# Ripening of attachment-limited islands: an exact model with two functions

Consider circular, one-layer Ge islands on Ge(001) after deposition has stopped. The model has these premises:

- The adatom density $c$ is uniform, and attachment at the island edge sets the growth speed.
- The edge obeys the linearised Gibbs–Thomson law, so $\dot R=\Omega k\,[c-c_0(1+\ell/R)]$, where $\Omega$ is the area per atom, $k$ the attachment coefficient, $c_0$ the equilibrium density at a straight step and $\ell$ the capillary length.
- The total island area is fixed.

Define $R_c$ by $c=c_0(1+\ell/R_c)$ and set $M=\Omega k c_0\ell$. Then

$$\frac{dR}{dt}=M\left(\frac1{R_c}-\frac1R\right).$$

## Step 1: Which radius is critical?

**Predict:** what does fixed area require of $R_c$?

The area changes at the rate $2\pi\sum R\dot R=2\pi M\sum(R/R_c-1)$. Setting this to zero gives $R_c=\langle R\rangle$, the mean radius.

## Step 2: How fast does it grow?

Let $u=R/R_c$, $d\tau=M\,dt/R_c^2$ and $dR_c^2/dt=gM$, with $g$ constant. Then

$$\frac{du}{d\tau}=v(u)=1-\frac1u-\frac{g u}{2}.$$

The late regime is specified by a stationary normalised distribution $p(u)$ that has a finite cutoff and vanishes there faster than any power of the distance to it. Fixed area makes the number of islands $N\propto R_c^{-2}$, so $d\ln N/d\tau=-g$, and continuity gives $(pv)'=gp$.

**Predict:** what must $v$ do at the cutoff?

If $v$ were nonzero there, $pv\propto\exp\int g\,du/v$ would stay nonzero. If $v$ had a simple zero, $p$ would follow a power law. The zero must therefore be double. Since $uv=u-1-gu^2/2$, this requires $1-2g=0$, hence

$$g=\tfrac12,\qquad u_{\max}=\frac1g=2,\qquad \frac{dR_c^2}{dt}=\frac M2,\qquad v=-\frac{(2-u)^2}{4u}.$$

## Step 3: Reduce the problem to two functions

Stretch the interval $0<u<2$ to $0<y<\infty$ with $y=u/(2-u)$. The motion becomes

$$\frac{dy}{d\tau}=-\frac{1+y}{4y},$$

and the density $q(y)$ obeys

$$\frac{d}{dy}\left[\frac{1+y}{4y}\,q\right]=-\frac q2 .$$

Try two basis functions: $q=(ay+by^2)e^{-2y}$.

**Predict:** can either function solve the equation alone?

Insert the trial form and move everything to the left. The terms in $y$ and $y^2$ cancel, which leaves

$$\frac{b-a}{4}\,e^{-2y}=0 .$$

So $b=a$: neither function suffices alone, and the pair solves the equation exactly. Normalisation, $a(\tfrac14+\tfrac14)=1$, gives $a=2$:

$$q(y)=2y(1+y)e^{-2y}.$$

Each function carries half of the islands. With $u=2y/(1+y)$, the mean is $\langle u\rangle=4\int_0^\infty y^2e^{-2y}dy=1$, as Step 1 requires.

## Step 4: Compare with the general law

Use $p(u)=q(y)\,dy/du$, with $dy/du=2/(2-u)^2$, $1+y=2/(2-u)$ and $2y=4/(2-u)-2$. The result is

$$p(u)=8e^2\,\frac{u}{(2-u)^4}\exp\left[-\frac{4}{2-u}\right],\qquad 0<u<2,$$

and $p=0$ for $u\ge2$. The two-function solution is the full ripening distribution in another variable.

Integrating $q$ from $y$ upwards gives the fraction of larger islands,

$$S(y)=(1+y)^2e^{-2y}.$$

**Predict:** are more than half of the islands growing, or fewer?

Growth means $u>1$, or $y>1$. The table compares $S$ with direct numerical integration of $p(u)$.

| Islands larger than | $y$ | $S(y)$ | $\int p\,du$ |
|---|---|---|---|
| $R_c/2$ | 1/3 | 0.913 | 0.913 |
| $R_c$ | 1 | 0.541 | 0.541 |
| $3R_c/2$ | 3 | 0.0397 | 0.0397 |

The growing fraction is $4/e^2$, which is more than half.

The distribution peaks slightly above the critical radius, with a long tail towards small islands and a steep fall towards the cutoff at $u=2$. The plot shows $p(u)$ together with the parts that come from the $y$ and $y^2$ terms of $q$, which cross at $u=1$: the first is larger among shrinking islands, the second among growing ones. The area under $p(u)$ to the right of the vertical line is the growing fraction.

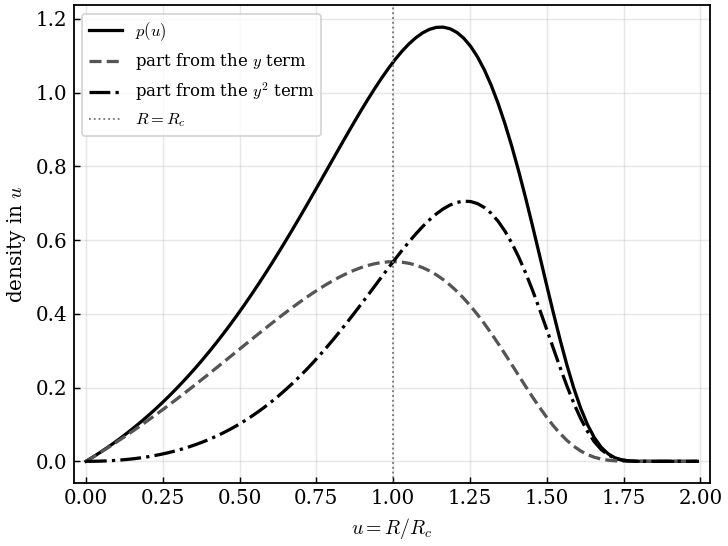

## Step 5: Follow one island

Let the late distribution hold at $t=0$ with a mean radius $R_c(0)$ of 20 nm, and take an assumed $M$ of 2 nm²/s. The growth law of Step 2 integrates to

$$R_c(t)=\sqrt{R_c(0)^2+Mt/2}.$$

After 600 s the model's mean radius is 31.6 nm, and the fraction of islands left, $R_c(0)^2/R_c^2$, is 0.400.

**Predict:** an island starts exactly at the mean radius, so its initial growth speed is zero. Does it survive indefinitely?

No. The mean rises and leaves it below critical size. Starting from $y_0$, it disappears after

$$\tau=\int_0^{y_0}\frac{4y}{1+y}\,dy=4\,[y_0-\ln(1+y_0)].$$

Because $R_c^2\propto e^{\tau/2}$, the mean radius has by then grown to

$$\frac{R_c^2}{R_c(0)^2}=\frac{e^{2y_0}}{(1+y_0)^2}=\frac1{S(y_0)}.$$

For $y_0=1$ the lifetime is

$$t=\frac{2R_c(0)^2}{M}\left(\frac{e^2}{4}-1\right),$$

which is 339 s in this model. At that moment the surviving fraction is $S(1)=4/e^2$, exactly the fraction that was larger at the start. The islands disappear in order of their initial size.